# Bounds on the resistivity of a polycrystalline tetragonal silicide

A grain of a tetragonal silicide has two principal resistivities: $r_a$ for current perpendicular to its $c$ axis and $r_c$ for current along it. For a film of randomly oriented grains without boundary scattering, the resistivity $\rho_{\rm eff}$ satisfies

$$
\frac{3}{2/r_a+1/r_c}\;\le\;\rho_{\rm eff}\;\le\;\frac{2r_a+r_c}{3}.
$$

The derivation compares the Joule heat of the true current flow with that of two simple trial flows. Neither the shapes of the grains nor their arrangement has to be known.

## 1. Premises and conventions

The sample is a straight bar cut from the film, with length $L$ along $x$, width $w$ and thickness $t$. Its cross-section is $A=wt$ and its volume is $AL$.

1. **Ohmic steady state.** Inside each grain $\mathbf J=\sigma\mathbf E$ and $\mathbf E=\rho\,\mathbf J$, with $\rho=\sigma^{-1}$. The field is $\mathbf E=-\nabla\varphi$, and $\nabla\cdot\mathbf J=0$. Temperature is uniform.
2. **No boundary scattering.** Grain boundaries and film surfaces add no resistance and do not alter the resistivity nearby. Each grain is also assumed to have the principal resistivities $r_a>0$ and $r_c>0$ of the bulk single crystal. At a grain boundary, $\varphi$ and the normal component of $\mathbf J$ are continuous.
3. **Ideal electrodes and insulated sides.** The end face $x=0$ is at potential $U$ and the end face $x=L$ is at zero. On the other faces the normal component of $\mathbf J$ vanishes.
4. **No magnetic field or magnetic order.** By Onsager's relations the tensors $\sigma$ and $\rho$ are then symmetric.
5. **Random orientation.** The $c$ axes, weighted by grain volume, are distributed uniformly over all directions.
6. **Single phase.** The bar is filled by grains of the one silicide, without voids.

If $I$ is the total current, the resistance is $R=U/I$, and the effective resistivity is defined by

$$
\rho_{\rm eff}=\frac{RA}{L}.
$$

Angle brackets denote the volume average over the bar:

$$
\langle f\rangle=\frac{1}{AL}\int f\,dV .
$$

The bulk resistivity of the polycrystal is the value of $\rho_{\rm eff}$ for a bar so large that this value no longer depends on its dimensions. A bound that holds for every bar satisfying the premises holds for this value too.

## 2. The resistivity tensor of one grain

WSi₂ is listed with the tetragonal $C11_b$ structure and space group $I4/mmm$ (Pavlosiuk 2022). This group has a fourfold axis along $c$. By Neumann's principle, the resistivity tensor of the crystal must be unchanged by a quarter turn about that axis.

Let axis 3 of the crystal frame be the $c$ axis, and let the symmetric tensor have components $s_{ij}$. The quarter turn

$$
Q=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix}
$$

changes the tensor $s$ into

$$
QsQ^{T}=\begin{pmatrix}s_{22}&-s_{12}&-s_{23}\\-s_{12}&s_{11}&s_{13}\\-s_{23}&s_{13}&s_{33}\end{pmatrix}.
$$

Setting this equal to $s$ gives four conditions:

- $s_{11}=s_{22}$.
- $s_{12}=-s_{12}$, so $s_{12}=0$.
- $s_{13}=-s_{23}$ and $s_{23}=s_{13}$, so both vanish.
- $s_{33}$ remains free.

The tensor is therefore diagonal in the crystal frame, with entries $r_a,r_a,r_c$. Let $\mathbf n$ be the unit vector along the $c$ axis of a grain. In the frame of the bar the same tensor reads

$$
\rho=r_a\,\mathbb 1+(r_c-r_a)\,\mathbf n\mathbf n^{T}.
$$

To verify this form, apply it to a vector. A vector along $\mathbf n$ is multiplied by $r_c$, and a vector perpendicular to $\mathbf n$ is multiplied by $r_a$. The inverse has the same axes and the reciprocal eigenvalues:

$$
\sigma=\frac{1}{r_a}\,\mathbb 1+\left(\frac1{r_c}-\frac1{r_a}\right)\mathbf n\mathbf n^{T}.
$$

The components needed for current along the bar are

$$
\rho_{xx}=r_a+(r_c-r_a)n_x^2,\qquad
\sigma_{xx}=\frac1{r_a}+\left(\frac1{r_c}-\frac1{r_a}\right)n_x^2 .
$$

In general $\sigma_{xx}\ne1/\rho_{xx}$, because a tilted grain has off-diagonal components. The averages $\langle\rho_{xx}\rangle$ and $\langle\sigma_{xx}\rangle$ will each supply one bound.

## 3. An integral identity

Let $f$ be a continuous potential that is constant on each electrode, with value $f_0$ at $x=0$ and $f_L$ at $x=L$. Let $\mathbf K$ be a current density with these properties:

- $\nabla\cdot\mathbf K=0$ in each grain.
- Its normal component is continuous at grain boundaries.
- Its normal component vanishes on the insulated sides.
- Its total current from $x=0$ to $x=L$ is $I_K$.

Since $\nabla\cdot\mathbf K=0$, the product rule gives $\nabla f\cdot\mathbf K=\nabla\cdot(f\mathbf K)$ in each grain. Apply the divergence theorem grain by grain and add the results. At an internal boundary the two adjoining grains have opposite outward normals, while $f$ and the normal component of $\mathbf K$ are continuous, so their contributions cancel. The insulated sides contribute nothing. The end faces remain:

$$
\int(-\nabla f)\cdot\mathbf K\,dV
=-\left[f_0(-I_K)+f_L I_K\right]=(f_0-f_L)\,I_K. \tag{1}
$$

The minus sign in the first term arises because the outward normal at $x=0$ points against the current.

For the true potential and the true current, $f_0-f_L=U$ and $I_K=I$. Identity (1) then states that the Joule heat per unit time equals the electrical power supplied:

$$
\int\mathbf E\cdot\mathbf J\,dV=UI=\frac{U^2}{R}=RI^2. \tag{2}
$$

## 4. Lower bound: a uniform trial field

Take a continuous trial potential $\psi$ with the same electrode values as $\varphi$, namely $U$ and zero. Write its field as

$$
-\nabla\psi=\mathbf E+\mathbf e,\qquad \mathbf e=-\nabla(\psi-\varphi).
$$

The difference $\psi-\varphi$ vanishes on both electrodes. Because $\sigma$ is symmetric,

$$
\int(\mathbf E+\mathbf e)\cdot\sigma(\mathbf E+\mathbf e)\,dV
=\int\mathbf E\cdot\mathbf J\,dV+2\int\mathbf e\cdot\mathbf J\,dV+\int\mathbf e\cdot\sigma\mathbf e\,dV .
$$

The three terms on the right are treated in turn:

- The first equals $U^2/R$ by (2).
- The second vanishes by (1), with $f=\psi-\varphi$ and $f_0=f_L=0$.
- The third is not negative, since the eigenvalues $1/r_a$ and $1/r_c$ of $\sigma$ are positive.

Hence

$$
\frac{U^2}{R}\le\int\nabla\psi\cdot\sigma\nabla\psi\,dV. \tag{3}
$$

Now choose $\psi=U(1-x/L)$. It has the required electrode values, and its field is uniform, with magnitude $U/L$ along $x$. Inequality (3) becomes

$$
\frac{U^2}{R}\le\frac{U^2}{L^2}\,AL\,\langle\sigma_{xx}\rangle
=\frac{U^2A}{L}\,\langle\sigma_{xx}\rangle .
$$

Division by $U^2A/L$ gives $1/\rho_{\rm eff}\le\langle\sigma_{xx}\rangle$, and therefore

$$
\rho_{\rm eff}\ge\frac{1}{\langle\sigma_{xx}\rangle}. \tag{4}
$$

## 5. Upper bound: a uniform trial current

Now keep the total current $I$ fixed. Take a trial current density $\mathbf J+\mathbf j$ that has the properties of $\mathbf K$ in Section 3 and carries the same total current $I$. The difference $\mathbf j$ then carries zero total current. Because $\rho$ is symmetric and $\rho\mathbf J=\mathbf E$,

$$
\int(\mathbf J+\mathbf j)\cdot\rho(\mathbf J+\mathbf j)\,dV
=\int\mathbf J\cdot\mathbf E\,dV+2\int\mathbf j\cdot\mathbf E\,dV+\int\mathbf j\cdot\rho\,\mathbf j\,dV .
$$

Again there are three terms:

- The first equals $RI^2$ by (2).
- The second vanishes by (1), with $f=\varphi$, $\mathbf K=\mathbf j$ and $I_K=0$.
- The third is not negative, since $r_a$ and $r_c$ are positive.

Hence $RI^2$ is at most the heat computed from the trial current.

Choose the uniform current density of magnitude $I/A$ along $x$. It is free of divergence, crosses every grain boundary with a continuous normal component, and runs parallel to the insulated sides. It is therefore admissible, and

$$
RI^2\le\frac{I^2}{A^2}\,AL\,\langle\rho_{xx}\rangle
=\frac{I^2L}{A}\,\langle\rho_{xx}\rangle .
$$

Division by $I^2L/A$ gives

$$
\rho_{\rm eff}\le\langle\rho_{xx}\rangle. \tag{5}
$$

## 6. The orientation average

Both averages depend on the microstructure through one number, $p=\langle n_x^2\rangle$:

$$
\langle\rho_{xx}\rangle=(1-p)\,r_a+p\,r_c,\qquad
\langle\sigma_{xx}\rangle=\frac{1-p}{r_a}+\frac{p}{r_c}. \tag{6}
$$

For a uniform distribution of directions, the three averages $\langle n_x^2\rangle$, $\langle n_y^2\rangle$ and $\langle n_z^2\rangle$ are equal. Since $\mathbf n$ is a unit vector, they add up to 1. Each is therefore $1/3$. Integration over the sphere gives the same value:

$$
p=\frac1{4\pi}\int_0^{2\pi}\!d\phi\,\cos^2\phi\int_0^{\pi}\!d\theta\,\sin^3\theta
=\frac{1}{4\pi}\cdot\pi\cdot\frac43=\frac13 .
$$

Inserting $p=1/3$ into (6), and then (6) into (4) and (5), yields

$$
\boxed{\;\rho_-=\frac{3}{2/r_a+1/r_c}\;\le\;\rho_{\rm eff}\;\le\;\frac{2r_a+r_c}{3}=\rho_+\;} \tag{7}
$$

The lower bound is the reciprocal of the averaged conductivity, and the upper bound is the averaged resistivity. The factor 2 belongs to $r_a$ because two of the three principal directions are perpendicular to $c$.

Equation (6) also covers textured films. If every $c$ axis is normal to the film and the current flows in the plane, then $p=0$. Both bounds become $r_a$, so $\rho_{\rm eff}=r_a$.

## 7. Width of the window

Write the lower bound as $\rho_-=3r_ar_c/(r_a+2r_c)$. The difference of the bounds is

$$
\rho_+-\rho_-=\frac{(2r_a+r_c)(r_a+2r_c)-9r_ar_c}{3(r_a+2r_c)} .
$$

The product in the numerator is $2r_a^2+5r_ar_c+2r_c^2$. Subtracting $9r_ar_c$ leaves $2(r_a-r_c)^2$, so

$$
\rho_+-\rho_-=\frac{2(r_a-r_c)^2}{3(r_a+2r_c)} . \tag{8}
$$

The width vanishes for an isotropic crystal, $r_a=r_c$. If the midpoint $(\rho_++\rho_-)/2$ is used as an estimate of $\rho_{\rm eff}$, its error is at most half of (8).

The effective resistivity in units of $r_a$ is bounded by the two curves, plotted against $r_c/r_a$ for randomly oriented grains ($p=1/3$). The curves touch at $r_c=r_a$ and separate on both sides. Towards large $r_c/r_a$ the upper bound keeps rising linearly while the lower bound flattens, so the window widens.

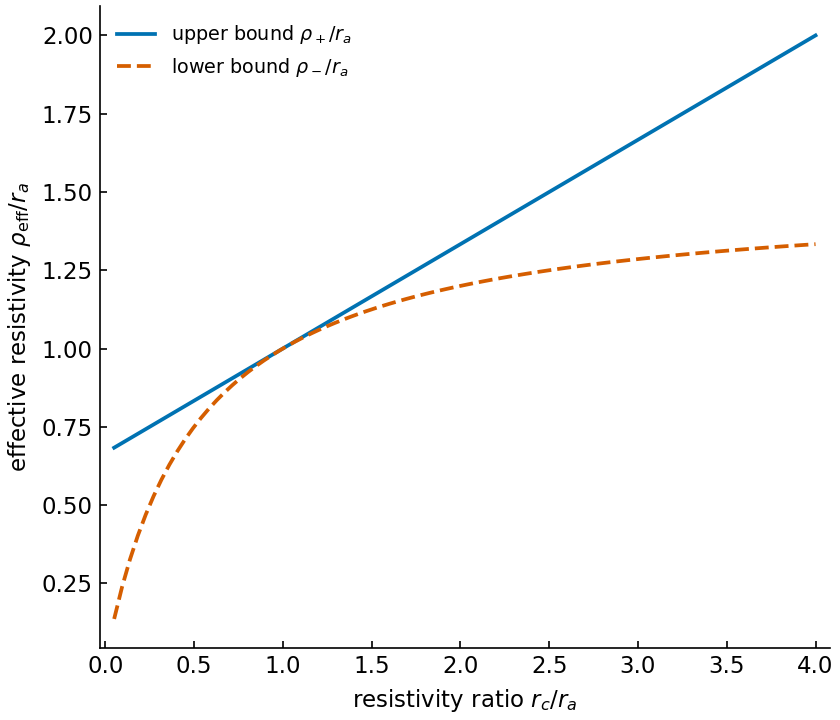

## 8. Two bars that reach the bounds

The derivation used the orientations through $p=1/3$. Two simple bars with this value of $p$ show that no tighter bounds follow from $p$ alone. In both, one third of the volume has $\mathbf n$ along $x$, one third along $y$ and one third along $z$.

**Slabs in series.** Let each orientation fill a slab that spans the whole cross-section and has length $L/3$. A uniform current density $J$ along $x$ produces a field along $x$ in every slab, since $x$ is a principal axis there. The slab interfaces are equipotentials, so all conditions of Section 1 on the flow are met. The voltages add:

$$
U=J\,\frac L3\,(r_c+r_a+r_a),\qquad \rho_{\rm eff}=\frac{U}{JL}=\frac{2r_a+r_c}{3}=\rho_+ .
$$

**Strips in parallel.** Let each orientation fill a strip that runs from one electrode to the other and has cross-section $A/3$. A uniform field $U/L$ along $x$ drives a current along $x$ in every strip, and no current crosses the strip interfaces or the sides. The currents add:

$$
I=\frac UL\,\frac A3\left(\frac1{r_c}+\frac1{r_a}+\frac1{r_a}\right),\qquad
\rho_{\rm eff}=\frac{UA}{IL}=\frac{3}{2/r_a+1/r_c}=\rho_- .
$$

These bars have three discrete orientations instead of a uniform distribution. They establish sharpness for the class of bars with $p=1/3$, which contains the randomly oriented ones.

## 9. Numerical illustration: a thick tetragonal WSi₂ film

Consider a model film with the tetragonal symmetry of WSi₂ and a thickness $t=$ 500 nm. The principal resistivities are assumed to be $r_a=$ 18 µΩ cm and $r_c=$ 12 µΩ cm. The results below therefore belong to this model. All premises of Section 1 are applied, including the absence of scattering at grain boundaries and surfaces.

For a square piece of film $L=w$, so the definition of $\rho_{\rm eff}$ gives the sheet resistance $R_s=\rho_{\rm eff}/t$. Dividing both bounds in (7) by $t$ gives the window for $R_s$.

| Quantity | Lower bound | Upper bound |
|---|---|---|
| $\rho_{\rm eff}$ (µΩ cm) | 15.43 | 16.00 |
| $R_s$ (Ω per square) | 0.309 | 0.320 |

By (8) the window is 0.571 µΩ cm wide, which is 3.7 % of the lower bound. The midpoint, 15.71 µΩ cm, estimates $\rho_{\rm eff}$ with an error of at most 0.29 µΩ cm.

Now suppose that a made-up measurement on this film gives $R_s=$ 0.34 Ω per square. The corresponding resistivity is $R_st=$ 17.0 µΩ cm. This value lies between $r_c$ and $r_a$, so it could not be rejected by comparison with the single-crystal values alone. It nevertheless exceeds the upper bound for random grains by 1.0 µΩ cm. With the assumed $r_a$ and $r_c$ and an accurate reading, no arrangement of randomly oriented grains can account for it, and at least one premise of Section 1 must fail in that film.